\section*{The Fowler--Guggenheim isotherm and its critical point}

\textbf{Problem.} Derive the adsorption isotherm of a lattice gas with nearest-neighbour interactions under random mixing. Find its critical point, its spinodal and its coexisting coverages. Evaluate them for a model inhibitor layer on a copper surface with six neighbours per site.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The surface is a rigid periodic lattice of $M$ equivalent sites, each with $z$ nearest neighbours. A site is empty or holds one molecule, which adsorbs without dissociating. With $N$ molecules adsorbed, the coverage is $\theta=N/M$.
\item[P2.] An isolated adsorbed molecule has the partition function $q(T)$, which includes its binding to the surface. Each pair of molecules on neighbouring sites adds an energy $w$, independent of temperature and coverage, and leaves $q$ unchanged. Attraction means $w<0$, repulsion $w>0$.
\item[P3.] The layer is in equilibrium with an ideal gas of the same molecules at pressure $p$ and temperature $T$. The chemical potential of the gas is $\mu^\circ(T)+kT\ln(p/p^\circ)$, where $k$ is Boltzmann's constant and $p^\circ$ a reference pressure. The same zero of energy is used for $\mu^\circ$ and $q$.
\item[P4.] Random mixing: in a homogeneous layer, the number of neighbouring pairs in each arrangement is replaced by its average over all arrangements of the $N$ molecules, taken with equal weights.
\item[P5.] The limit $M\to\infty$ is taken at fixed $\theta$. In this limit a boundary between two macroscopic phases contributes nothing to the free energy per site.
\end{enumerate}

\subsection*{Step 1. Partition function under random mixing}

Let $N_{\mathrm{p}}$ be the number of neighbouring pairs of molecules in a given arrangement. By P1 and P2 the canonical partition function is
\begin{equation}
Z=q^N\sum_{\text{arrangements}}\exp\left(-\frac{wN_{\mathrm{p}}}{kT}\right),
\end{equation}
where the sum has $\binom{M}{N}$ terms.

The lattice has $zM/2$ bonds, because each of the $M$ sites has $z$ bonds and each bond belongs to two sites. Both ends of a chosen bond are occupied in $\binom{M-2}{N-2}$ arrangements, since the remaining $N-2$ molecules may lie anywhere on the remaining $M-2$ sites. The equal-weight average is therefore
\begin{equation}
\langle N_{\mathrm{p}}\rangle=\frac{zM}{2}\,\frac{\binom{M-2}{N-2}}{\binom{M}{N}}
=\frac{zM}{2}\,\frac{N(N-1)}{M(M-1)},
\end{equation}
and $\langle N_{\mathrm{p}}\rangle/M\to z\theta^2/2$ by P5. Under P4 all terms of the sum are equal, so that
\begin{equation}
Z=q^N\binom{M}{N}\exp\left(-\frac{w\langle N_{\mathrm{p}}\rangle}{kT}\right).
\label{eq:Z}
\end{equation}

\subsection*{Step 2. Free energy and chemical potential}

Stirling's formula gives
\begin{equation}
\ln\binom{M}{N}=-M\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]+O(\ln M).
\end{equation}
The Helmholtz energy is $F=-kT\ln Z$. From Eq.~\eqref{eq:Z} its value per site, $f=F/M$, has the limit
\begin{equation}
f(\theta)=-\theta kT\ln q+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]+\frac{zw}{2}\theta^2 .
\label{eq:f}
\end{equation}
Since $F=Mf(N/M)$, the chemical potential $\mu=(\partial F/\partial N)_{M,T}$ equals $f'(\theta)$:
\begin{equation}
\mu=-kT\ln q+kT\ln\frac{\theta}{1-\theta}+zw\theta .
\label{eq:mu}
\end{equation}
The last term is the interaction energy of an added molecule with its $z\theta$ occupied neighbours.

\subsection*{Step 3. The isotherm}

By P3, Eq.~\eqref{eq:mu} equals the chemical potential of the gas. Dividing by $kT$ and collecting the terms that do not depend on coverage gives
\begin{equation}
\ln\frac{p}{p^\circ}+\ln q+\frac{\mu^\circ}{kT}=\ln\frac{\theta}{1-\theta}+\frac{zw\theta}{kT}.
\end{equation}
Define the adsorption constant $K(T)=(q/p^\circ)\exp(\mu^\circ/kT)$, which has the dimension of an inverse pressure. Taking exponentials yields the Fowler--Guggenheim isotherm,
\begin{equation}
\boxed{Kp=\frac{\theta}{1-\theta}\exp\left(\frac{zw\theta}{kT}\right)}
\label{eq:FG}
\end{equation}
For $w=0$ it reduces to the Langmuir isotherm $\theta=Kp/(1+Kp)$. At fixed $K$, attraction lowers the pressure that belongs to a given coverage, and repulsion raises it.

For the following steps introduce the dimensionless attraction $a$ and the logarithmic form $L$ of the isotherm:
\begin{equation}
a=-\frac{zw}{kT},\qquad \ln(Kp)=L(\theta)\equiv\ln\frac{\theta}{1-\theta}-a\theta .
\label{eq:L}
\end{equation}
The function $L$ tends to $-\infty$ as $\theta\to0$ and to $+\infty$ as $\theta\to1$, so every positive pressure has at least one solution.

\subsection*{Step 4. Stability, spinodal and critical point}

Divide a homogeneous layer into two equal halves with coverages $\theta+\delta$ and $\theta-\delta$. The number of molecules is unchanged, and the free energy per site changes by
\begin{equation}
\tfrac12\left[f(\theta+\delta)+f(\theta-\delta)\right]-f(\theta)=\tfrac12 f''(\theta)\,\delta^2+O(\delta^4).
\end{equation}
The layer is thus stable against small changes of this kind where $f''>0$ and unstable where $f''<0$. Differentiating Eq.~\eqref{eq:mu} gives
\begin{equation}
\frac{f''(\theta)}{kT}=L'(\theta)=\frac{1}{\theta(1-\theta)}-a .
\label{eq:slope}
\end{equation}
The product $\theta(1-\theta)$ has its maximum $1/4$ at $\theta=1/2$, so the smallest value of $L'$ is $4-a$. For $a<4$, which includes every $w\ge0$, the function $L$ increases strictly and each pressure has a single coverage.

For $a>4$ the slope $L'$ vanishes at two coverages. These limits of stability form the spinodal,
\begin{equation}
\boxed{\theta(1-\theta)=\frac{kT}{z|w|}}\qquad(w<0).
\label{eq:spin}
\end{equation}
The roots of this quadratic equation are
\begin{equation}
\theta_{\mathrm{s}\pm}=\frac{1\pm m_{\mathrm{s}}}{2},\qquad m_{\mathrm{s}}=\sqrt{1-\frac{4}{a}} .
\label{eq:ms}
\end{equation}
Between them the homogeneous layer is unstable. The function $L$ has a local maximum at $\theta_{\mathrm{s}-}$ and a local minimum at $\theta_{\mathrm{s}+}$. Equation~\eqref{eq:FG} therefore has three solutions when $\ln(Kp)$ lies strictly between these two extreme values, and one solution when it lies outside them.

The critical point is the point at which the two roots merge, so that $L'=L''=0$. From Eq.~\eqref{eq:slope},
\begin{equation}
L''(\theta)=\frac{2\theta-1}{\theta^2(1-\theta)^2},
\end{equation}
which vanishes at $\theta=1/2$. There $L'=0$ requires $a=4$, and Eq.~\eqref{eq:L} gives $L=-2$. Hence
\begin{equation}
\boxed{\theta_{\mathrm{c}}=\frac12,\qquad kT_{\mathrm{c}}=\frac{z|w|}{4},\qquad K(T_{\mathrm{c}})\,p_{\mathrm{c}}=e^{-2}}
\label{eq:crit}
\end{equation}
For attraction we may now write $a=4T_{\mathrm{c}}/T$, so that $a>4$ means $T<T_{\mathrm{c}}$ and $m_{\mathrm{s}}=\sqrt{1-T/T_{\mathrm{c}}}$.

\subsection*{Step 5. Two-dimensional condensation}

To choose among three solutions, consider the grand partition function $\Xi=\sum_N Z\,e^{\mu N/kT}$, with $\mu$ fixed by the gas. Its $M+1$ terms are positive, so $\Xi$ lies between the largest term and $M+1$ times that term. Because $\ln(M+1)/M\to0$, the largest term determines $(\ln\Xi)/M$ in the limit. The equilibrium coverage is therefore the one that gives the lowest value of $\omega=f-\mu\theta$. With Eq.~\eqref{eq:f} and the definition of $K$,
\begin{equation}
\frac{\omega}{kT}=\theta\ln\theta+(1-\theta)\ln(1-\theta)-\frac{a}{2}\theta^2-\theta\ln(Kp).
\end{equation}
The derivative of this expression is $L(\theta)-\ln(Kp)$. It is negative near $\theta=0$ and positive near $\theta=1$, so the minimum lies inside the interval and satisfies the isotherm.

Substitute
\begin{equation}
m=2\theta-1,\qquad h=\ln(Kp)+\frac{a}{2}.
\end{equation}
Using $\theta^2=(1+2m+m^2)/4$ and collecting powers of $m$, we obtain
\begin{equation}
\frac{\omega}{kT}=g(m)-\frac{hm}{2}+\frac{a}{8}-\frac{h}{2},
\label{eq:omega}
\end{equation}
where
\begin{equation}
g(m)=\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}-\frac{a}{8}m^2
\end{equation}
is an even function. The condition for a stationary point, $h=2g'(m)$, is the isotherm in the new variables:
\begin{equation}
h=2\,\mathrm{artanh}\,m-\frac{a}{2}m
=2m\left(\frac{\mathrm{artanh}\,m}{m}-\frac{T_{\mathrm{c}}}{T}\right).
\label{eq:h}
\end{equation}
The ratio $(\mathrm{artanh}\,m)/m=1+m^2/3+m^4/5+\dots$ increases strictly from $1$ to infinity as $m$ goes from $0$ to $1$. For $T<T_{\mathrm{c}}$ the bracket therefore has a single positive zero $m_{\mathrm{b}}$. The right side of Eq.~\eqref{eq:h} is negative for $0<m<m_{\mathrm{b}}$, and positive and increasing for $m>m_{\mathrm{b}}$. Three cases follow.

\begin{itemize}
\item For $h>0$, Eq.~\eqref{eq:omega} gives $\omega(m)-\omega(-m)=-kThm$, which is negative for positive $m$. The lowest minimum thus has $m>0$, and by Eq.~\eqref{eq:h} it lies at $m>m_{\mathrm{b}}$.
\item For $h<0$ the same argument with reversed signs places the lowest minimum at $m<-m_{\mathrm{b}}$.
\item For $h=0$ the stationary points are $0$ and $\pm m_{\mathrm{b}}$. The first is a maximum, since $g''(0)=1-a/4<0$. The other two are minima of equal depth, since $g$ is even.
\end{itemize}

As the pressure rises through the value at which $h=0$, the equilibrium coverage jumps from a dilute to a dense phase. This is the two-dimensional condensation. It takes place at the pressure $p_{\mathrm{co}}$ given by
\begin{equation}
\boxed{Kp_{\mathrm{co}}=\exp\left(\frac{zw}{2kT}\right)=\exp\left(-\frac{2T_{\mathrm{c}}}{T}\right)}
\label{eq:pco}
\end{equation}
and the coexisting coverages, which form the binodal, are
\begin{equation}
\theta_\pm=\frac{1\pm m_{\mathrm{b}}}{2},\qquad m_{\mathrm{b}}=\tanh\left(\frac{T_{\mathrm{c}}}{T}\,m_{\mathrm{b}}\right).
\label{eq:bin}
\end{equation}
The jump in coverage is $\theta_+-\theta_-=m_{\mathrm{b}}$. Since the right side of Eq.~\eqref{eq:h} is odd in $m$, its integral from $-m_{\mathrm{b}}$ to $m_{\mathrm{b}}$ vanishes. This is Maxwell's equal-area rule,
\begin{equation}
\int_{\theta_-}^{\theta_+}\left[L(\theta)-\ln(Kp_{\mathrm{co}})\right]d\theta=0 .
\end{equation}

\subsection*{Step 6. Metastable branches}

The right side of Eq.~\eqref{eq:h} vanishes at $m=0$ and at $m=m_{\mathrm{b}}$. By Rolle's theorem its derivative vanishes in between, and that zero is $m_{\mathrm{s}}$. Hence $m_{\mathrm{s}}<m_{\mathrm{b}}$, and the spinodal lies inside the binodal:
\begin{equation}
\theta_-<\theta_{\mathrm{s}-}<\tfrac12<\theta_{\mathrm{s}+}<\theta_+ .
\end{equation}
A homogeneous layer with a coverage between the binodal and the spinodal has $f''>0$, but is not the lowest minimum of $\omega$. It is metastable. The dilute branch ends at $m=-m_{\mathrm{s}}$ and a pressure $p_\uparrow$, the dense branch at $m=m_{\mathrm{s}}$ and a pressure $p_\downarrow$. Because $h=\ln(p/p_{\mathrm{co}})$, Eq.~\eqref{eq:h} gives
\begin{equation}
p_\uparrow=p_{\mathrm{co}}\,e^{h_{\mathrm{s}}},\qquad
p_\downarrow=p_{\mathrm{co}}\,e^{-h_{\mathrm{s}}},\qquad
h_{\mathrm{s}}=\frac{a}{2}m_{\mathrm{s}}-2\,\mathrm{artanh}\,m_{\mathrm{s}}>0 .
\label{eq:ps}
\end{equation}

\subsection*{Step 7. Approach to the critical point}

Put $t=1-T/T_{\mathrm{c}}$. Equation~\eqref{eq:bin} may be written as $1-t=m_{\mathrm{b}}/\mathrm{artanh}\,m_{\mathrm{b}}$, and the right side expands to $1-m_{\mathrm{b}}^2/3+O(m_{\mathrm{b}}^4)$. Therefore
\begin{equation}
\theta_+-\theta_-=\sqrt{3t}\,\left[1+O(t)\right],\qquad
\theta_{\mathrm{s}+}-\theta_{\mathrm{s}-}=\sqrt{t}.
\end{equation}
Both gaps close with the exponent $1/2$, and their ratio tends to $\sqrt3$. The binodal and the spinodal thus meet at the point given by Eq.~\eqref{eq:crit}. At $T=T_{\mathrm{c}}$, Eq.~\eqref{eq:h} becomes $h=2m^3/3+O(m^5)$, so the leading term of the critical isotherm is
\begin{equation}
\ln\frac{p}{p_{\mathrm{c}}}\simeq\frac{16}{3}\left(\theta-\frac12\right)^3 .
\end{equation}
The isotherm, the critical temperature and these exponents hold under premises P1 to P5, random mixing included.

\subsection*{Step 8. Numerical illustration}

Take a model of a small-molecule inhibitor on Cu(111), with one site above each surface atom. The sites form a triangular lattice with $z=6$. Assume a pair energy $w=-30$~meV and, at the given temperature $T=400$~K, an adsorption constant $K=0.01$~Pa$^{-1}$. Both $w$ and $K$ are assumed parameters, and the results below belong to the model.

\emph{Critical temperature.} Equation~\eqref{eq:crit} gives $kT_{\mathrm{c}}=45$~meV, or $T_{\mathrm{c}}=522$~K. At the given temperature $kT=34.5$~meV, so that $a=5.22$ and $T/T_{\mathrm{c}}=0.766$. The layer is below its critical temperature.

\emph{Coexistence and spinodal.} Solving Eq.~\eqref{eq:bin} numerically gives $m_{\mathrm{b}}=0.756$. Equations~\eqref{eq:ms} and \eqref{eq:ps} give $m_{\mathrm{s}}=0.484$ and $h_{\mathrm{s}}=0.207$. With Eq.~\eqref{eq:pco} the four characteristic states are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
State & Coverage & Pressure (Pa)\\
\hline
Dilute phase at coexistence & 0.122 & 7.35\\
End of the metastable dilute branch & 0.258 & 9.04\\
End of the metastable dense branch & 0.742 & 5.97\\
Dense phase at coexistence & 0.878 & 7.35\\
\hline
\end{tabular}
\end{center}

\emph{Coverage at a given pressure.} An inhibitor pressure of 10~Pa exceeds $p_\uparrow$, so Eq.~\eqref{eq:FG} has a single solution. It lies on the dense branch, at $\theta=0.927$. A layer with the same $K$ and $w=0$ has $\theta=0.0909$ at this pressure.

Compared with the Langmuir isotherm ($w=0$), the isotherms with attraction reach every coverage at a lower pressure, as the plot shows for $T=400$ K and $K=0.01$ Pa$^{-1}$. The critical isotherm, $a=4$, has a horizontal tangent at $\theta=1/2$, while that of the model layer, $a=5.22$, forms a loop with its maximum at $p_\uparrow$ and its minimum at $p_\downarrow$. In equilibrium the layer skips the loop and jumps from $\theta_-=0.122$ to $\theta_+=0.878$ along the line $p_{\mathrm{co}}=7.35$ Pa, which cuts off equal areas on the logarithmic pressure axis.

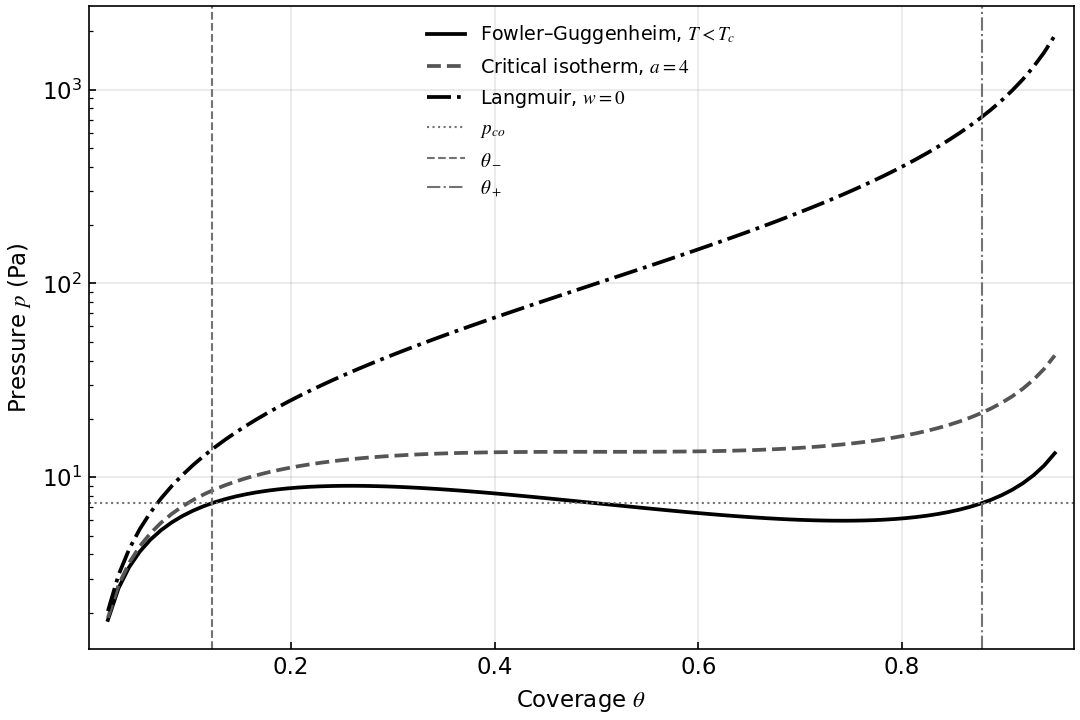

\emph{Pressure for a given coverage.} A coverage $\theta=0.99$ lies above $\theta_+$ and is therefore a stable homogeneous state. By Eq.~\eqref{eq:FG} it requires $p=56.3$~Pa, against 9.90~kPa for $w=0$. In this model the lateral attraction lowers the pressure needed to block that fraction of the sites by the factor $e^{a\theta}=176$.